\section{From a weight curve to a metal activity}

An oxide held in a gas of controlled oxygen pressure takes up or releases oxygen until it is in equilibrium with that gas. Its composition as a function of oxygen pressure at one temperature is its nonstoichiometry isotherm. The isotherm describes the oxygen directly. It also determines how the activity of the metal changes, because the two chemical potentials in a binary phase cannot vary independently. This tutorial derives that link for a solid MX$_y$, where X forms the gas X$_2$, and applies it to a model of CeO$_{2-\delta}$ in a reducing gas.

\subsection{Premises and conventions}

\begin{enumerate}
\item The solid is one homogeneous phase made of the components M and X. It contains $n_M$ moles of M and $n_X$ moles of X, with $y=n_X/n_M$. Other gas species do not dissolve in it.
\item The temperature $T$ and the total pressure $P$ are constant. The pressure on the solid is hydrostatic, and surface energy is not counted. The partial pressure $p$ of X$_2$ is varied by changing the composition of the gas at fixed $P$.
\item Solid and gas are in equilibrium with respect to exchange of X at every point of the isotherm.
\item The gas is an ideal mixture of ideal gases.
\end{enumerate}

Chemical potentials are molar and refer to neutral components. The activity $a_M$ is defined by
\begin{equation}
\mu_M=\mu_M^{\mathrm{ref}}(T,P)+RT\ln a_M ,
\label{eq:activity}
\end{equation}
where the reference is pure condensed M at the same $T$ and $P$. The standard pressure is $p^\circ$. A logarithm of a pressure means the logarithm of $p/p^\circ$, so $d\ln p=dp/p$.

\section{Derivation}

\subsection{Step 1: the two potentials are linked}

The Gibbs energy of the solid has the differential
\begin{equation}
dG=-S\,dT+V\,dP+\mu_M\,dn_M+\mu_X\,dn_X .
\label{eq:dG}
\end{equation}
At fixed $T$ and $P$, scaling both amounts by a factor $\lambda$ scales $G$ by the same factor:
\begin{equation}
G(T,P,\lambda n_M,\lambda n_X)=\lambda\,G(T,P,n_M,n_X).
\end{equation}
Differentiating with respect to $\lambda$ and setting $\lambda=1$ gives
\begin{equation}
G=n_M\mu_M+n_X\mu_X .
\label{eq:euler}
\end{equation}
The total differential of this expression is
\begin{equation}
dG=n_M\,d\mu_M+\mu_M\,dn_M+n_X\,d\mu_X+\mu_X\,dn_X .
\end{equation}
Subtracting Eq.~\eqref{eq:dG} leaves the Gibbs--Duhem equation,
\begin{equation}
n_M\,d\mu_M+n_X\,d\mu_X=-S\,dT+V\,dP .
\end{equation}
The right side vanishes at constant $T$ and $P$. Division by $n_M$ then gives
\begin{equation}
d\mu_M=-y\,d\mu_X .
\label{eq:gd}
\end{equation}

\subsection{Step 2: the gas sets the potential of X}

Let $d\xi$ moles of X$_2$ leave the gas and enter the solid as $2\,d\xi$ moles of X. The Gibbs energy of the whole system changes by $(2\mu_X-\mu_{X_2})\,d\xi$. At equilibrium this is zero for either sign of $d\xi$, so
\begin{equation}
\mu_X=\tfrac12\mu_{X_2}
=\tfrac12\mu_{X_2}^\circ(T)+\tfrac12RT\ln\frac{p}{p^\circ}.
\label{eq:muX}
\end{equation}
The second equality is the ideal-gas law for the chemical potential. At constant temperature,
\begin{equation}
d\mu_X=\tfrac12RT\,d\ln p .
\label{eq:dmuX}
\end{equation}
The factor one half arises because one gas molecule supplies two atoms.

\subsection{Step 3: integrate}

At constant $T$ and $P$, Eq.~\eqref{eq:activity} gives $d\mu_M=RT\,d\ln a_M$. Inserting this and Eq.~\eqref{eq:dmuX} into Eq.~\eqref{eq:gd} and dividing by $RT$ yields
\begin{equation}
d\ln a_M=-\frac{y}{2}\,d\ln p .
\label{eq:local}
\end{equation}
Integration along the single-phase isotherm from state 1 to state 2 gives the result:
\begin{equation}
\boxed{\;\ln\frac{a_{M,2}}{a_{M,1}}
=-\frac12\int_{1}^{2}y\,d\ln p\;}
\label{eq:main}
\end{equation}
Every quantity on the right is a composition or a pressure. Since $y>0$, a lower pressure of X$_2$ means a higher metal activity.

\section{Using the result}

\subsection{The reference value}

If $a_M$ satisfies Eq.~\eqref{eq:local}, so does $a_M$ multiplied by any positive constant. The isotherm therefore gives ratios, and one further datum is needed for absolute values. A Gibbs energy of formation at one composition $y_1$ supplies it. For the reaction of reference M with $y_1/2$ moles of X$_2$ at $p^\circ$, Eqs.~\eqref{eq:activity}, \eqref{eq:euler} and \eqref{eq:muX} give
\begin{equation}
\Delta_fG(y_1)=RT\ln a_{M,1}+\frac{y_1}{2}RT\ln\frac{p_1}{p^\circ},
\end{equation}
and hence
\begin{equation}
\ln a_{M,1}=\frac{\Delta_fG(y_1)}{RT}-\frac{y_1}{2}\ln\frac{p_1}{p^\circ}.
\end{equation}
Equation~\eqref{eq:main} then carries this value to every other point of the isotherm.

\subsection{A form suited to a dioxide}

For MO$_{2-\delta}$, insert $y=2-\delta$ into Eq.~\eqref{eq:main}:
\begin{equation}
\ln\frac{a_{M,2}}{a_{M,1}}
=\ln\frac{p_1}{p_2}+\frac12\int_1^2\delta\,d\ln p .
\label{eq:split}
\end{equation}
The first term is the result for a fixed composition MO$_2$. The second contains the whole effect of the oxygen deficiency. It is negative when the pressure is lowered and $\delta>0$, because $d\ln p$ is then negative.

For readings $(\delta_i,p_i)$, the trapezoidal rule replaces $\delta$ in each interval by the mean of its end values. One interval contributes
\begin{equation}
\Delta_i\ln a_M=\left(1-\frac{\delta_i+\delta_{i+1}}{4}\right)
\ln\frac{p_i}{p_{i+1}} .
\label{eq:trap}
\end{equation}

\subsection{Bounds and a composition offset}

Suppose that $y$ does not increase as the pressure falls from $p_1$ to $p_2$. Then $y_2\le y\le y_1$ throughout the interval, and Eq.~\eqref{eq:main} gives
\begin{equation}
\frac{y_2}{2}\ln\frac{p_1}{p_2}\le
\ln\frac{a_{M,2}}{a_{M,1}}\le
\frac{y_1}{2}\ln\frac{p_1}{p_2}.
\label{eq:bounds}
\end{equation}
The two end points alone thus bracket the answer.

If the changes of $y$ from the starting point are known correctly, an error $\varepsilon$ in the starting composition shifts all values of $y$ by the same amount. By Eq.~\eqref{eq:main}, the calculated logarithm then shifts by
\begin{equation}
\Delta_\varepsilon=\frac{\varepsilon}{2}\ln\frac{p_1}{p_2}.
\label{eq:offset}
\end{equation}
This error grows with the logarithmic pressure span. The method needs an absolute composition at one point as well as the changes from it.

\subsection{Oxygen pressure set by water and hydrogen}

Let the gas contain H$_2$ and H$_2$O in equilibrium with O$_2$ through H$_2+\tfrac12$O$_2\rightleftharpoons$ H$_2$O. With $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$, the equilibrium constant fixes $r/(p/p^\circ)^{1/2}$ at constant temperature. Hence $d\ln p=2\,d\ln r$, and
\begin{equation}
\ln\frac{a_{M,2}}{a_{M,1}}=-\int_1^2y\,d\ln r .
\end{equation}
The factor one half has disappeared because each H$_2$O molecule carries one oxygen atom.

\subsection{Consequence for volatility}

Consider a vapour species MX$_k$ in equilibrium with the solid, with partial pressure $p_k$. Equilibrium requires $\mu_{MX_k}=\mu_M+k\mu_X$. Taking differentials at constant $T$ and $P$, and using the ideal-gas law, gives
\begin{equation}
d\ln p_k=d\ln a_M+\frac{k}{2}\,d\ln p
=-\frac{y-k}{2}\,d\ln p .
\label{eq:vapour}
\end{equation}
In a volatility diagram of $\ln p_k$ against $\ln p$, the slope is $-(y-k)/2$. Lowering $p$ raises the pressure of species poorer in X than the solid and lowers that of species richer in X.

\section{A model isotherm for CeO$_{2-\delta}$}

The illustration needs an isotherm. We take a model in which each missing neutral oxygen atom leaves two electrons behind, and these turn two Ce$^{4+}$ ions into Ce$^{3+}$. The amounts of vacancies, Ce$^{3+}$ and Ce$^{4+}$ are
\begin{equation}
n_V=2n_M-n_X,\qquad n_3=2n_V,\qquad n_4=n_M-n_3 .
\end{equation}
Oxygen atoms and vacancies are assumed to mix at random on $2n_M$ sites, and the two kinds of cerium ion on $n_M$ sites. With constants $A$ and $B$ at the given $T$ and $P$, the model Gibbs energy is
\begin{equation}
\begin{aligned}
\frac{G}{RT}={}&An_M+Bn_V+n_V\ln\frac{n_V}{2n_M}
+n_X\ln\frac{n_X}{2n_M}\\
&+n_3\ln\frac{n_3}{n_M}+n_4\ln\frac{n_4}{n_M}.
\end{aligned}
\label{eq:model}
\end{equation}
Adding one mole of O at fixed $n_M$ changes $n_V$, $n_3$ and $n_4$ by $-1$, $-2$ and $+2$ moles. The constants produced by differentiating the logarithms cancel. With $n_V/n_M=\delta$,
\begin{equation}
\frac{\mu_X}{RT}=-B+\ln\frac{2-\delta}{\delta}
+2\ln\frac{1-2\delta}{2\delta},\qquad 0<\delta<\tfrac12 .
\label{eq:modelX}
\end{equation}
By Eq.~\eqref{eq:muX}, $\ln p$ equals twice this expression plus a constant. Subtracting the value at a reference point $(\delta_1,p_1)$ gives the isotherm
\begin{equation}
\ln\frac{p}{p_1}=2\ln\frac{(2-\delta)\,\delta_1}{(2-\delta_1)\,\delta}
+4\ln\frac{(1-2\delta)\,\delta_1}{(1-2\delta_1)\,\delta}.
\label{eq:isotherm}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\ln p}{d\delta}=-\frac{2}{2-\delta}-\frac{6}{\delta}
-\frac{8}{1-2\delta}<0 ,
\end{equation}
so the oxygen content falls with falling pressure and the bounds of Eq.~\eqref{eq:bounds} apply. Multiplication by $-y/2=-(2-\delta)/2$, as Eq.~\eqref{eq:local} requires, gives
\begin{equation}
\begin{aligned}
\frac{d\ln a_{\mathrm{Ce}}}{d\delta}
&=1+\frac{3(2-\delta)}{\delta}+\frac{4(2-\delta)}{1-2\delta}\\
&=1+\left(\frac6\delta-3\right)+\left(2+\frac{6}{1-2\delta}\right)
=\frac6\delta+\frac6{1-2\delta}.
\end{aligned}
\end{equation}
Integration from $\delta_1$ to $\delta_2$ yields
\begin{equation}
\ln\frac{a_{\mathrm{Ce},2}}{a_{\mathrm{Ce},1}}
=6\ln\frac{\delta_2}{\delta_1}
+3\ln\frac{1-2\delta_1}{1-2\delta_2}.
\label{eq:closed}
\end{equation}

Differentiating Eq.~\eqref{eq:model} with respect to $n_M$ at fixed $n_X$ provides an independent check. The changes of $n_V$, $n_3$ and $n_4$ per mole of Ce are now $+2$, $+4$ and $-3$. The additive constants cancel again, because the terms from the site numbers contribute $-3$ and those from the amounts contribute $+3$. The result is
\begin{equation}
\frac{\mu_M}{RT}=A+2B+\ln\frac{4\,\delta^6}{(1-2\delta)^3},
\end{equation}
whose difference between two compositions is Eq.~\eqref{eq:closed}. The constant $A$ enters $\mu_M$ but not $\mu_X$. The oxygen isotherm therefore carries no information about $A$, which is the missing reference value in explicit form.

\section{Numerical illustration}

Take the model oxide at 1200 K. The isotherm is fixed by an assumed reference point: $\delta_1=$ 0.01 at an oxygen pressure $p_1$ of 10⁻⁵ Pa. Four further compositions are chosen, and Eq.~\eqref{eq:isotherm} gives their pressures. These five points play the part of readings. The table compares the sum of the trapezoidal contributions, Eq.~\eqref{eq:trap}, with the closed form, Eq.~\eqref{eq:closed}. Both columns give $\ln(a_{\mathrm{Ce}}/a_{\mathrm{Ce},1})$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\delta$ & $p$ (Pa) & $\ln(p_1/p)$ & trapezoidal & closed form\\
\hline
0.01 & 10⁻⁵ & 0 & 0 & 0\\
0.02 & 1.42 × 10⁻⁷ & 4.251 & 4.220 & 4.221\\
0.04 & 1.84 × 10⁻⁹ & 8.601 & 8.504 & 8.507\\
0.07 & 4.74 × 10⁻¹¹ & 12.259 & 12.061 & 12.067\\
0.1 & 4.05 × 10⁻¹² & 14.720 & 14.418 & 14.424\\
\hline
\end{tabular}
\end{center}

In the last row the two results agree within one part in a thousand. Between the first and last rows, the closed form gives an activity ratio of 1.84 × 10⁶. The chemical potential of cerium rises by 144 kJ/mol, or 1.49 eV per atom.

The end-point bounds of Eq.~\eqref{eq:bounds} are 13.984 and 14.646 for the logarithm, and the closed-form value lies between them. Treating the oxide as CeO$_2$ throughout would give 14.720 instead, which overstates the activity ratio by a factor of 1.34. An assumed composition offset $\varepsilon$ of 0.002 would shift the logarithm by 0.0147, according to Eq.~\eqref{eq:offset}.

If the oxygen pressure is set by water and hydrogen, the ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ must fall by a factor of 1570 to cover this range. Integrating Eq.~\eqref{eq:vapour} over the same range multiplies the equilibrium pressure of Ce vapour by 1.84 × 10⁶, that of a CeO vapour species by 1170, and that of a CeO$_2$ vapour species by 0.744. These numbers belong to the model isotherm and its assumed reference point. For a measured isotherm, the readings replace the first two columns, and Eq.~\eqref{eq:trap} gives the activity ratios in the same way.

The plot below shows the equilibrium pressures of the Ce, CeO and CeO$_2$ vapour species, each relative to its value at $p_1$, against the oxygen pressure for the model isotherm at 1200 K with $\delta_1=$ 0.01 at $p_1=$ 10⁻⁵ Pa. The Ce curve is also the activity ratio $a_{\mathrm{Ce}}/a_{\mathrm{Ce},1}$, and the trapezoidal values from the table fall on it. As the oxygen pressure falls, Ce rises most steeply and CeO about half as steeply on the logarithmic scale, while CeO$_2$ stays almost level and drops only slightly.

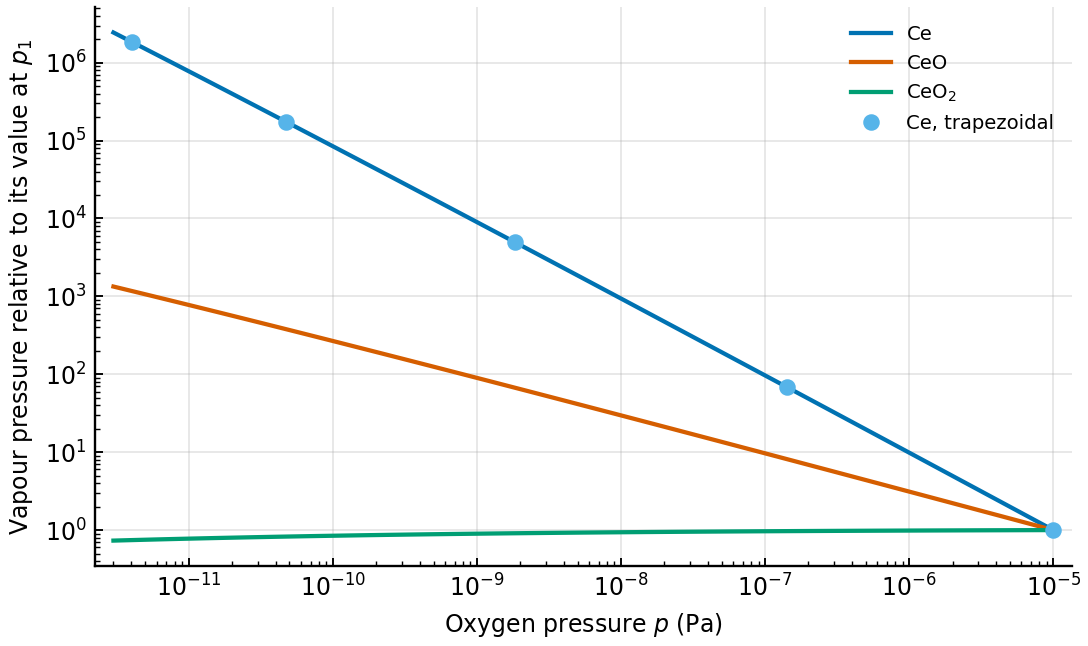

